\section*{Voltage exponent of a field-activated failure rate}

Let the failure rate per unit depth of a drift layer follow $\exp(-b/E)$, where $E$ is the local field and $b$ a constant. In a uniformly doped, non-punch-through layer with peak field $E_m<b$, the total rate $\lambda$ then depends on the total junction voltage $\psi$ with the local exponent
\begin{equation}
m\equiv\frac{d\ln\lambda}{d\ln\psi}=1+\frac{b}{2E_m}-\delta,\qquad 0<\delta<\frac{E_m}{b}.
\label{eq:result}
\end{equation}
For $E_m\ll b$ the leading term is $b/(2E_m)$, the next term is 1, and the remainder $\delta$ tends to zero. The derivation below is written for a Schottky diode on p-type diamond.

\subsection*{1. Premises and conventions}

The coordinate $x$ runs from the metal contact at $x=0$ into the semiconductor. The problem is one-dimensional, and these premises are used:
\begin{enumerate}
\item The net density $N$ of ionised acceptors is uniform. The depletion approximation holds: the charge density is $-qN$ for $0<x<W$, with $q>0$ the elementary charge, and zero beyond $W$.
\item The layer is not punched through: its thickness $d$ exceeds $W$, so the field vanishes at $x=W$ inside the layer.
\item The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$, independent of field and position.
\item The failure rates of different depth intervals add. The rate per unit depth is $C\exp(-b/E(x))$, taken as zero where $E=0$. The constants $C>0$ and $b>0$ depend neither on depth nor on voltage nor on doping.
\end{enumerate}
The particle flux and the device area are contained in $C$, which has the unit of a rate per length. The constant $b$ has the unit of a field.

The reverse voltage $V_R>0$ makes the metal positive relative to the semiconductor. The total voltage across the depletion layer is
\begin{equation}
\psi=V_R+V_{bi},
\end{equation}
where the built-in voltage $V_{bi}>0$ is held constant. Unless stated otherwise, derivatives with respect to $\psi$ are taken at fixed $N$, $\varepsilon$, $C$ and $b$.

\subsection*{2. Field, depletion width and voltage}

Gauss's law in the depletion layer reads
\begin{equation}
\frac{dE}{dx}=-\frac{qN}{\varepsilon}.
\label{eq:gauss}
\end{equation}
Integration with $E(W)=0$ gives
\begin{equation}
E(x)=\frac{qN}{\varepsilon}(W-x)=E_m\left(1-\frac{x}{W}\right),\qquad E_m=\frac{qNW}{\varepsilon}.
\label{eq:field}
\end{equation}
The field is positive, so it points from the metal into the semiconductor, and its largest value $E_m$ lies at the contact. The voltage is the integral of the field over the depletion layer:
\begin{equation}
\psi=\int_0^W E\,dx=\frac{E_mW}{2}=\frac{\varepsilon E_m^2}{2qN}.
\label{eq:psi}
\end{equation}
Solving for the peak field gives
\begin{equation}
E_m=\sqrt{\frac{2qN\psi}{\varepsilon}},\qquad \frac{d\ln E_m}{d\ln\psi}=\frac12 .
\label{eq:half}
\end{equation}
The factor $\frac12$ arises because a higher voltage raises the field and widens the depletion layer in equal proportion.

\subsection*{3. From an integral over depth to an integral over field}

By premise 4 the total failure rate is
\begin{equation}
\lambda=C\int_0^W \exp\left(-\frac{b}{E(x)}\right)dx .
\label{eq:depth}
\end{equation}
The field falls linearly from $E_m$ to zero, so it can replace depth as the integration variable. Equation \eqref{eq:gauss} gives $dx=-(\varepsilon/qN)\,dE$. The limits $x=0$ and $x=W$ become $E=E_m$ and $E=0$, and the minus sign reverses their order:
\begin{equation}
\lambda=\frac{C\varepsilon}{qN}\,I,\qquad I=\int_0^{E_m}e^{-b/E}\,dE .
\label{eq:I}
\end{equation}
At fixed doping the factor in front of $I$ does not depend on voltage. The voltage enters $I$ through its upper limit, and the fundamental theorem of calculus gives
\begin{equation}
\frac{dI}{dE_m}=e^{-b/E_m}.
\label{eq:dI}
\end{equation}
The chain rule with \eqref{eq:half} then yields the exponent without approximation of the integral:
\begin{equation}
m=\frac12\,\frac{d\ln I}{d\ln E_m}=\frac{E_m e^{-b/E_m}}{2I}.
\label{eq:mexact}
\end{equation}

\subsection*{4. The rate at small $E_m/b$}

Write $z=b/E_m$ and substitute $E=E_m/(1+s)$. Then $b/E=z(1+s)$ and $dE=-E_m\,ds/(1+s)^2$. The limits $E=E_m$ and $E\to0$ become $s=0$ and $s\to\infty$, so
\begin{equation}
I=E_m e^{-z}g(z),\qquad g(z)=\int_0^\infty\frac{e^{-zs}}{(1+s)^2}\,ds .
\label{eq:g}
\end{equation}
For $s>0$ the function $(1+s)^{-2}$ is smaller than 1. It is convex, so it also lies above its tangent $1-2s$ at $s=0$. Multiplying both inequalities by $e^{-zs}$ and integrating gives
\begin{equation}
\frac1z-\frac2{z^2}<g(z)<\frac1z .
\end{equation}
Hence $zg(z)\to1$ as $z\to\infty$. The leading form of the rate is therefore
\begin{equation}
\lambda_0=C\,\frac{\varepsilon E_m^2}{qNb}\,e^{-b/E_m}
=C\,\frac{WE_m}{b}\,e^{-b/E_m}
=C\,\frac{2\psi}{b}\,e^{-b/E_m},
\label{eq:lead}
\end{equation}
with $\lambda/\lambda_0\to1$ as $E_m/b\to0$. The second form uses $W=\varepsilon E_m/(qN)$, and the third uses \eqref{eq:psi}.

The second form has a direct reading. The rate equals the rate density at the contact, $Ce^{-b/E_m}$, multiplied by an effective depth $WE_m/b$. The same depth follows from the local decay near the contact. For $x\ll W$,
\begin{equation}
\frac{b}{E(x)}=\frac{z}{1-x/W}\simeq z+\frac{zx}{W},
\end{equation}
so the rate density decays there as $e^{-zx/W}$, with decay length $W/z=WE_m/b$.

The third form shows where the two terms of the exponent come from. The factor $2\psi/b$ contributes 1 to the logarithmic derivative. The exponential contributes
\begin{equation}
\frac{d}{d\ln\psi}\left(-\frac{b}{E_m}\right)=\frac{b}{E_m}\,\frac{d\ln E_m}{d\ln\psi}=\frac{b}{2E_m}.
\end{equation}
The sum is $1+b/(2E_m)$. This differentiates $\lambda_0$, not $\lambda$. Closeness of two functions does not by itself imply closeness of their derivatives, so the next section bounds $m$ from the integral itself.

\subsection*{5. Bounds on the integral}

Let $u=E_m/b=1/z$, and let $0<u\le1$. With $E=bv$ the integral becomes
\begin{equation}
I=bJ(u),\qquad J(u)=\int_0^u e^{-1/v}\,dv,\qquad J'(u)=e^{-1/u}.
\end{equation}
Two comparison functions enclose $J$:
\begin{equation}
T_-(u)=\frac{u^2e^{-1/u}}{1+2u},\qquad
T_+(u)=\frac{u^2e^{-1/u}}{Q(u)},\qquad Q(u)=1+2u-2u^2 .
\end{equation}
On $0<u\le1$ the denominator $Q=1+2u(1-u)$ is at least 1, so $T_+$ is finite and positive.

\paragraph{Lower bound.} Since $d(e^{-1/u})/du=e^{-1/u}/u^2$, the product rule gives
\begin{equation}
T_-'=e^{-1/u}\left[\frac1{1+2u}+\frac{2u(1+2u)-2u^2}{(1+2u)^2}\right]
=e^{-1/u}\,\frac{1+4u+2u^2}{(1+2u)^2}.
\end{equation}
The numerator equals $(1+2u)^2-2u^2$. Therefore
\begin{equation}
T_-'=e^{-1/u}\left[1-\frac{2u^2}{(1+2u)^2}\right]<J'.
\label{eq:tm}
\end{equation}

\paragraph{Upper bound.} With $Q'=2-4u$ the same rule gives
\begin{equation}
T_+'=e^{-1/u}\,\frac{Q+2uQ-u^2Q'}{Q^2}.
\end{equation}
Here $2uQ-u^2Q'=2u+2u^2$, so the numerator is $1+4u$. Expanding the square gives $Q^2=1+4u-8u^3+4u^4$, hence $1+4u=Q^2+4u^3(2-u)$ and
\begin{equation}
T_+'=e^{-1/u}\left[1+\frac{4u^3(2-u)}{Q^2}\right]>J'.
\label{eq:tp}
\end{equation}

All three functions tend to zero as $u\to0$. Integrating the inequalities \eqref{eq:tm} and \eqref{eq:tp} from zero to $u$ gives
\begin{equation}
\frac{u^2e^{-1/u}}{1+2u}<J(u)<\frac{u^2e^{-1/u}}{1+2u-2u^2},\qquad 0<u\le1 .
\label{eq:bounds}
\end{equation}
The leading form \eqref{eq:lead} corresponds to $J\simeq u^2e^{-1/u}$. Dividing \eqref{eq:bounds} by this expression gives
\begin{equation}
\frac1{1+2u}<\frac{\lambda}{\lambda_0}<\frac1{1+2u-2u^2}\le1 .
\end{equation}
Thus $\lambda_0$ overestimates the rate, by a factor smaller than $1+2E_m/b$.

\subsection*{6. The exponent}

In terms of $u$, equation \eqref{eq:mexact} reads
\begin{equation}
m=\frac{u\,e^{-1/u}}{2J(u)}.
\end{equation}
A lower bound on $J$ is an upper bound on $m$, and the reverse. Inserting \eqref{eq:bounds} gives
\begin{equation}
\frac{1+2u-2u^2}{2u}<m<\frac{1+2u}{2u}.
\end{equation}
Division by $2u$ and the replacement $u=E_m/b$ lead to
\begin{equation}
1+\frac{b}{2E_m}-\frac{E_m}{b}<m<1+\frac{b}{2E_m},
\label{eq:final}
\end{equation}
which is the result \eqref{eq:result}.

The two bounds close in on the exponent as the peak field becomes small compared with $b$. The figure shows them together with $m$ from the full integral, equation \eqref{eq:mexact}, as functions of $E_m/b$, the only parameter on which the three curves depend. Towards $E_m=b$ the bounds move apart, while $m$ stays between them and continues to fall.

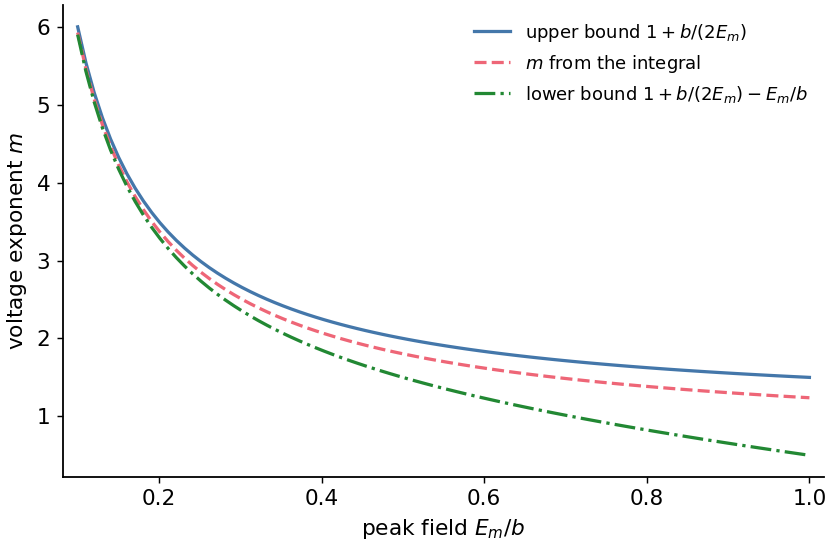

Two further exponents follow from the same premises.

\paragraph{Applied voltage.} At constant $V_{bi}$, $d\psi=dV_R$, and therefore
\begin{equation}
m_R\equiv\frac{d\ln\lambda}{d\ln V_R}=\frac{V_R}{V_R+V_{bi}}\,m .
\label{eq:applied}
\end{equation}

\paragraph{Doping at fixed voltage.} Equation \eqref{eq:I} contains $1/N$ explicitly, and $E_m\propto\sqrt N$ at fixed $\psi$. The explicit factor contributes $-1$. The peak field contributes $\frac12\,d\ln I/d\ln E_m=m$. Hence
\begin{equation}
\left(\frac{\partial\ln\lambda}{\partial\ln N}\right)_\psi=m-1 .
\label{eq:doping}
\end{equation}
By \eqref{eq:final} this exponent is $b/(2E_m)$, reduced by less than $E_m/b$.

\subsection*{7. Fitting $b$ to two failure rates}

Suppose that the rates $\lambda_1$ and $\lambda_2$ of the same diode are known at $\psi_1<\psi_2$ under the same particle flux. Then $C$ cancels in their ratio, and $b$ is the remaining unknown.

A closed form of $I$ turns the ratio into an equation for $b$. Integration by parts gives
\begin{equation}
I=\Big[E\,e^{-b/E}\Big]_0^{E_m}-b\int_0^{E_m}\frac{e^{-b/E}}{E}\,dE .
\end{equation}
The boundary term vanishes at $E\to0$. With $t=b/E$ the remaining integral becomes an exponential integral:
\begin{equation}
I=E_m\left[e^{-z}-zK(z)\right],\qquad K(z)=\int_z^\infty\frac{e^{-t}}{t}\,dt .
\label{eq:closed}
\end{equation}
Let $E_{m1}$ and $E_{m2}$ be the peak fields, $z_i=b/E_{mi}$ and $\rho=E_{m1}/E_{m2}=\sqrt{\psi_1/\psi_2}$. Then $z_1=z_2/\rho$, and the condition on $z_2$ is
\begin{equation}
\frac{\lambda_2}{\lambda_1}=\frac{e^{-z_2}-z_2K(z_2)}{\rho\left[e^{-z_2/\rho}-(z_2/\rho)K(z_2/\rho)\right]} .
\label{eq:fit}
\end{equation}

This equation has one solution whenever $\lambda_2/\lambda_1>\sqrt{\psi_2/\psi_1}$. To show this, combine \eqref{eq:mexact} with \eqref{eq:g}:
\begin{equation}
m=\frac1{2g(z)} .
\end{equation}
The integrand of $g$ decreases with $z$ at every $s>0$, so $g$ decreases and $m$ increases with $z$. As $z\to0$, $g\to\int_0^\infty(1+s)^{-2}ds=1$ and $m\to\frac12$. Since $g<1/z$, $m>z/2$ grows without bound. The logarithm of the rate ratio is
\begin{equation}
\ln\frac{\lambda_2}{\lambda_1}=\int_{\ln\psi_1}^{\ln\psi_2}m\,d\ln\psi ,
\label{eq:mean}
\end{equation}
and at every $\psi$ the argument $z=b/E_m$ is proportional to $b$. The ratio therefore rises continuously and strictly with $b$, from $\sqrt{\psi_2/\psi_1}$ to infinity, and takes each value in between once.

The monotonic behaviour of $m$ has a second consequence. At fixed $b$, a higher voltage lowers $z$ and so lowers $m$. By \eqref{eq:mean}, the mean exponent
\begin{equation}
\bar m=\frac{\ln(\lambda_2/\lambda_1)}{\ln(\psi_2/\psi_1)}
\end{equation}
lies between the local exponents at the two voltages.

\subsection*{8. Numerical illustration: a p-type diamond Schottky diode}

Consider a model diode at 300 K with net acceptor density $N=$ 10¹⁶ cm$^{-3}$ and drift-layer thickness $d=$ 15 µm. The static dielectric constant of diamond is $\varepsilon_r=$ 5.7 (compiled value, Ioffe Institute). The built-in voltage is assumed to be 2 V.

Failure rates are given in FIT, that is, failures per billion device hours. The model diode is assigned 20 FIT at $V_R=$ 1600 V and 130 FIT at $V_R=$ 2000 V. These rates are set for the illustration, so the fitted $b$ belongs to the model diode and is not a material constant of diamond.

\paragraph{Step 1: peak fields.} Equation \eqref{eq:half} gives $E_{m1}=$ 3.19 × 10⁶ V/cm and $E_{m2}=$ 3.57 × 10⁶ V/cm. At the higher voltage the depletion width is $W=$ 11.2 µm. This is smaller than $d$, so the layer is not punched through at either voltage.

\paragraph{Step 2: fit.} The rate ratio is 6.50, which exceeds $\sqrt{\psi_2/\psi_1}=$ 1.118, so \eqref{eq:fit} has one solution. It is $z_2=$ 14.09, and hence
\begin{equation}
b=z_2E_{m2},
\end{equation}
which is 5.02 × 10⁷ V/cm. The peak field is below $b$ at both voltages, as the bounds require.

\paragraph{Step 3: exponents.} The table compares the exponent from the full integral, equation \eqref{eq:mexact}, with the two bounds of \eqref{eq:final}.

\begin{center}
\begin{tabular}{lcc}
Quantity & lower voltage & higher voltage\\
\hline
$V_R$ (V) & 1600 & 2000\\
$b/E_m$ & 15.75 & 14.09\\
$1+b/(2E_m)-E_m/b$ & 8.811 & 7.973\\
$m$ from the integral & 8.823 & 7.988\\
$1+b/(2E_m)$ & 8.874 & 8.044\\
\end{tabular}
\end{center}

The mean exponent from the two rates is $\bar m=$ 8.398, which lies between the two local values of $m$.

\paragraph{Step 4: consequences at the higher voltage.} The effective depth $WE_m/b$ is 0.797 µm. The ratio of the full rate to its leading form is $\lambda/\lambda_0=z_2/(2m)=$ 0.882. With respect to the applied voltage, \eqref{eq:applied} gives the exponent $m_R=$ 7.980. At fixed voltage, \eqref{eq:doping} gives the doping exponent $m-1=$ 6.988. For this model diode at $V_R=$ 2000 V, the failure rate therefore varies locally as $V_R$ to the power 7.98.